# Dead layer and largest nominal thickness of a perpendicular CoFeB film

## Statement

A CoFeB film of nominal thickness $d$ lies between Hf and MgO. Intermixing leaves a part of it, of nominal thickness $d_x$, without magnetic moment. The rest has saturation magnetisation $M_s$. The interfaces supply a perpendicular anisotropy $K_i>0$ per area, and there is no bulk anisotropy. Then, for $d>d_x$:

1. The saturated moment per area is
$$m_A=M_s\,(d-d_x).$$

2. In zero applied field the film is perpendicular if and only if
$$d_x<d<d_{\max},\qquad d_{\max}=d_x+L,\qquad L=\frac{2K_i}{\mu_0M_s^2}.$$

3. For a film in this range, an in-plane field turns the magnetisation fully into the plane when it reaches $H_K$, where
$$\mu_0H_K=\frac{2K_i}{M_s(d-d_x)}-\mu_0M_s.$$

The dead layer thus shifts the perpendicular range to larger nominal thickness without changing its width $L$. The value $d_{\max}$ is the upper limit of the range and does not belong to it, because at $d=d_{\max}$ the energy is the same for every direction of the magnetisation.

## Premises and conventions

SI units are used, with $\mathbf B=\mu_0(\mathbf H+\mathbf M)$. The angle $\theta$ is measured from the film normal, which is the $z$ axis. The premises are these:

- **Geometry.** The film is flat and laterally infinite. Energies and moments are stated per area.
- **Thickness.** $d$ is the deposited thickness of CoFeB, and $d_x$ is the part of it that carries no moment. The magnetic part is one slab of thickness $t=d-d_x$.
- **Magnetisation.** In the slab its magnitude is $M_s$ and its direction is uniform. It is zero elsewhere.
- **Interface energy.** The two faces of the slab together contribute $K_i\sin^2\theta$ per area. $K_i$ is therefore the interface energy needed to turn the magnetisation from the normal into the plane.
- **Constants of the series.** $M_s$, $K_i$ and $d_x$ do not depend on $d$, and all refer to the same temperature.
- **Meaning of perpendicular.** Among uniform directions, the energy in zero applied field is lowest at $\theta=0$ and $\theta=\pi$, and there alone.

## Proof of the moment law

The moment per area is the integral of the magnetisation over the thickness. With the dead part at $0<z<d_x$,
$$m_A=\int_0^{d_x}0\,dz+\int_{d_x}^{d}M_s\,dz=M_s(d-d_x).$$

If the dead material is divided between the two faces, the live thickness is still $d-d_x$, with $d_x$ the sum of both parts. The result is the same.

## Proof of the thickness limit

### Step 1: the field of one charged plane

The magnetisation has the normal component $M_s\cos\theta$. It ends at the two faces of the slab, which gives magnetic surface charges $+M_s\cos\theta$ on the upper face and $-M_s\cos\theta$ on the lower face. There is no volume charge, since the magnetisation is uniform inside.

Consider a plane with surface charge $\sigma$ and a point at height $h>0$ above it. A ring of radius $r$ and width $dr$ carries the charge $2\pi r\sigma\,dr$. The in-plane components of its field cancel by symmetry. Its normal component is
$$dH_z=\frac{1}{4\pi}\,\frac{2\pi r\sigma\,dr}{r^2+h^2}\,\frac{h}{\sqrt{r^2+h^2}}.$$

Summing over all rings gives
$$H_z=\frac{\sigma}{2}\int_0^\infty\frac{h\,r\,dr}{(r^2+h^2)^{3/2}}
=\frac{\sigma}{2}\left[-\frac{h}{\sqrt{r^2+h^2}}\right]_0^\infty=\frac{\sigma}{2}.$$

The field does not depend on $h$. Below the plane it has the opposite sign.

### Step 2: the field of the slab

Between the faces, the upper charge contributes $-\tfrac12M_s\cos\theta$, because the point lies below it. The lower charge is negative and the point lies above it, so it also contributes $-\tfrac12M_s\cos\theta$. The demagnetising field is
$$H_{d,z}=-M_s\cos\theta\qquad\text{inside the slab}.$$

Above and below the slab the two contributions have opposite signs and cancel. The field is therefore zero in the dead layer, in the Hf and in the MgO.

### Step 3: the demagnetising energy

The energy of a magnetisation in its own field is
$$E_d=-\frac{\mu_0}{2}\int\mathbf M\cdot\mathbf H_d\,dV.$$

The factor $1/2$ counts each pair of moments once. In the slab, $\mathbf M\cdot\mathbf H_d=-M_s^2\cos^2\theta$. Per area this gives
$$w_d=\frac{\mu_0M_s^2}{2}\,(d-d_x)\cos^2\theta.$$

The live thickness appears here, since the dead part has neither magnetisation nor field.

### Step 4: the total energy

Adding the interface energy and writing $\cos^2\theta=1-\sin^2\theta$ gives
$$w(\theta)=K_i\sin^2\theta+\frac{\mu_0M_s^2t}{2}\cos^2\theta
=\frac{\mu_0M_s^2t}{2}+\kappa\sin^2\theta,$$
with
$$\kappa=K_i-\frac{\mu_0M_s^2}{2}(d-d_x).$$

The quantity $\kappa$ is the net anisotropy energy per area. The first term of $w$ does not depend on direction, so the sign of $\kappa$ decides the orientation:

- For $\kappa>0$, the energy is lowest where $\sin\theta=0$. The film is perpendicular.
- For $\kappa<0$, the energy is lowest where $\sin^2\theta=1$. The magnetisation lies in the plane.
- For $\kappa=0$, all directions have the same energy.

The curvature at the normal, $w''(0)=2\kappa$, changes sign at the same thickness.

### Step 5: solving for the nominal thickness

The condition $\kappa>0$ reads
$$\frac{\mu_0M_s^2}{2}(d-d_x)<K_i.$$

Division by the positive factor $\mu_0M_s^2/2$ preserves the inequality:
$$d-d_x<\frac{2K_i}{\mu_0M_s^2}=L.$$

A magnetic slab exists for $d>d_x$. The two conditions together are $d_x<d<d_x+L$, which proves the second statement. $\square$

## Proof of the anisotropy field

Let $\kappa>0$, and apply a field $H\ge0$ in the plane. For a given $\theta$, the Zeeman energy is lowest when the in-plane component of the magnetisation points along the field. With $u=\sin\theta$, where $0\le u\le1$, the energy up to a constant is
$$w(u)=\kappa u^2-\mu_0M_stHu.$$

This is a parabola opening upwards. Its derivative vanishes at
$$u=\frac{\mu_0M_stH}{2\kappa}=\frac{H}{H_K},\qquad H_K=\frac{2\kappa}{\mu_0M_st}.$$

For $H<H_K$ this point lies in the allowed interval, and the magnetisation component along the field is $M_sH/H_K$. For $H\ge H_K$ the energy is lowest at the end $u=1$, so the magnetisation lies in the plane. Inserting $\kappa$ gives the third statement. $\square$

Since $m_A=M_st$, the same result can be written as
$$\kappa=\frac{\mu_0m_AH_K}{2}=K_i-\frac{\mu_0M_s}{2}\,m_A.$$

The net anisotropy per area thus follows from a moment per area and a field, without a thickness. Plotted against $m_A$, it is a straight line that meets the axis $m_A=0$ at $K_i$. Plotted against the nominal thickness, the line extrapolates at $d=0$ to $K_i+\mu_0M_s^2d_x/2$, which exceeds $K_i$ when $d_x>0$.

## Finding the dead thickness from a series

Let $n$ films have nominal thicknesses $d_j>d_x$, not all equal, and saturated moments per area $m_j$. The moment law is a straight line with slope $M_s$ that meets the axis $m_A=0$ at $d_x$. The line $a+bd$ is fitted by minimising
$$S(a,b)=\sum_{j=1}^{n}(m_j-a-bd_j)^2.$$

For fixed $b$, the best constant is the mean of $m_j-bd_j$, so
$$a=\bar m-b\bar d.$$

Inserting this leaves a quadratic function of $b$:
$$S(b)=\sum_j\left[(m_j-\bar m)-b(d_j-\bar d)\right]^2.$$

The coefficient of $b^2$ is $\sum_j(d_j-\bar d)^2>0$. The single minimum is at
$$b=\frac{\sum_j(d_j-\bar d)(m_j-\bar m)}{\sum_j(d_j-\bar d)^2}.$$

Comparison with $m_A=M_sd-M_sd_x$ gives, for $b>0$,
$$M_s=b,\qquad d_x=-\frac ab=\bar d-\frac{\bar m}{b}.$$

### Effect of an error in the slope

The slope enters the limit twice, through $d_x$ and through $L$. At fixed $\bar d$, $\bar m$ and $K_i$,
$$d_{\max}(b)=\bar d-\frac{\bar m}{b}+\frac{2K_i}{\mu_0b^2}.$$

Differentiation and multiplication by $b$ give
$$b\,\frac{\partial d_{\max}}{\partial b}=\frac{\bar m}{b}-\frac{4K_i}{\mu_0b^2}=\bar t-2L,$$
where $\bar t=\bar m/b$ is the mean live thickness. A larger slope raises the inferred $d_x$ and narrows the range $L$. The two effects cancel to first order when $\bar t=2L$.

## Two wrong limits

**Leaving out the dead layer.** If $M_s$ is correct but the whole nominal thickness is taken as magnetic, the predicted limit is $L$. It is too small by $d_x$.

**Spreading the moment over the nominal thickness.** Dividing the moment per area by $d$ gives an averaged magnetisation
$$\bar M=\frac{m_A}{d}=M_s\left(1-\frac{d_x}{d}\right).$$

This reproduces the moment. Used in the demagnetising energy of a slab of thickness $d$, however, it gives the prefactor
$$\frac{\mu_0\bar M^2d}{2}=\frac{\mu_0M_s^2}{2}(d-d_x)\left(1-\frac{d_x}{d}\right).$$

The last factor is smaller than 1 for $d_x>0$, so the demagnetising energy is underestimated. Equating the prefactor to $K_i$ gives $(d-d_x)^2=Ld$. With $t=d-d_x$ this becomes
$$t^2-Lt-Ld_x=0.$$

The positive root leads to the predicted limit
$$d_{\rm av}=d_x+\frac L2+\sqrt{\frac{L^2}{4}+Ld_x}.$$

For $d_x>0$ the square root exceeds $L/2$, hence $d_{\rm av}>d_{\max}$. The moment is linear in the magnetisation while the demagnetising energy is quadratic, so an average that preserves the first does not preserve the second.

## Numerical illustration: a model Hf/CoFeB/MgO series

Four films of a model stack have the nominal thicknesses and constructed moment readings in the first two columns below. The unit of moment per area is A m²/m² = A. The interface anisotropy is assumed to be $K_i=$ 0.0014 J/m². All results are those of the model.

**Line through the moments.** The means are $\bar d=$ 1.60 nm and $\bar m=$ 0.00132 A. The least-squares formulas give
- $M_s=$ 1.19 × 10⁶ A/m,
- $d_x=$ 0.491 nm.

**Thickness limit.** The width of the perpendicular range is $L=2K_i/(\mu_0M_s^2)=$ 1.57 nm. The largest nominal thickness is therefore
$$d_{\max}=d_x+L,$$
which equals **2.06 nm**.

**Films of the series.** The live thickness and the net anisotropy follow from the fitted values:

| $d$ (nm) | $m_A$ (A) | $d-d_x$ (nm) | $\kappa$ (J/m²) | Orientation |
|---|---|---|---|---|
| 1 | 6.10 × 10⁻⁴ | 0.509 | 9.47 × 10⁻⁴ | perpendicular |
| 1.40 | 0.00107 | 0.909 | 5.91 × 10⁻⁴ | perpendicular |
| 1.80 | 0.00157 | 1.31 | 2.35 × 10⁻⁴ | perpendicular |
| 2.20 | 0.00203 | 1.71 | −1.21 × 10⁻⁴ | in plane |

For the film of 1.80 nm, the anisotropy field is $\mu_0H_K=$ 0.302 T.

**Comparison with the wrong limits.** Leaving out the dead layer gives a limit of 1.57 nm and wrongly places the film of 1.80 nm in the plane. Spreading the moment over the nominal thickness gives 2.46 nm and wrongly makes the film of 2.20 nm perpendicular.

The comparison with the wrong limits is plotted as the net anisotropy per area, $K_i$ minus the demagnetising prefactor, against the nominal thickness, with $K_i=$ 0.0014 J/m² and the fitted $M_s$ and $d_x$ held fixed. Each curve crosses zero at its own predicted limit: leaving out the dead layer moves the crossing to smaller thickness, and spreading the moment moves it to larger thickness. The points are the values of $\kappa$ in the table, calculated from the fit, and so lie on the line with the dead layer.

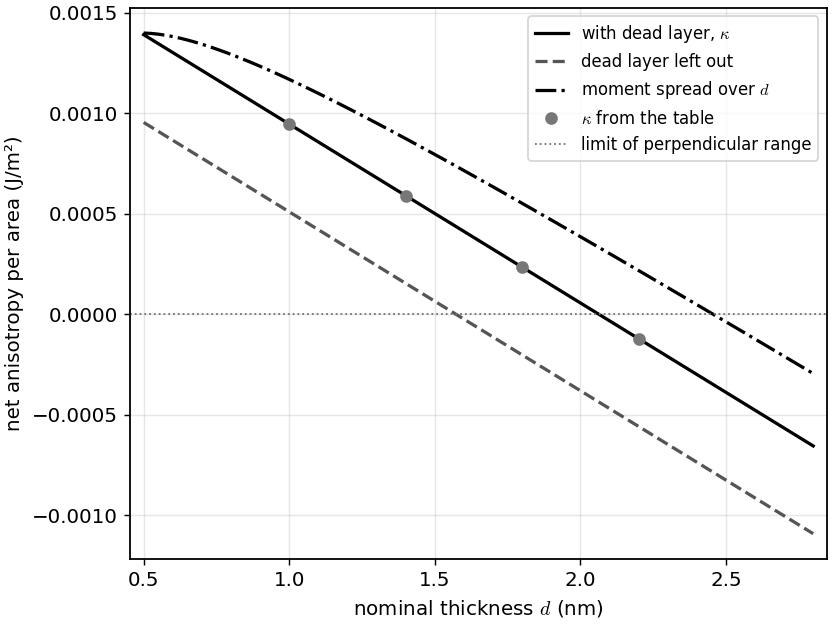

**Slope error.** Here $\bar t-2L=$ −2.04 nm. To first order, raising the fitted slope by 1/100 of itself at fixed means lowers $d_{\max}$ by 0.0204 nm.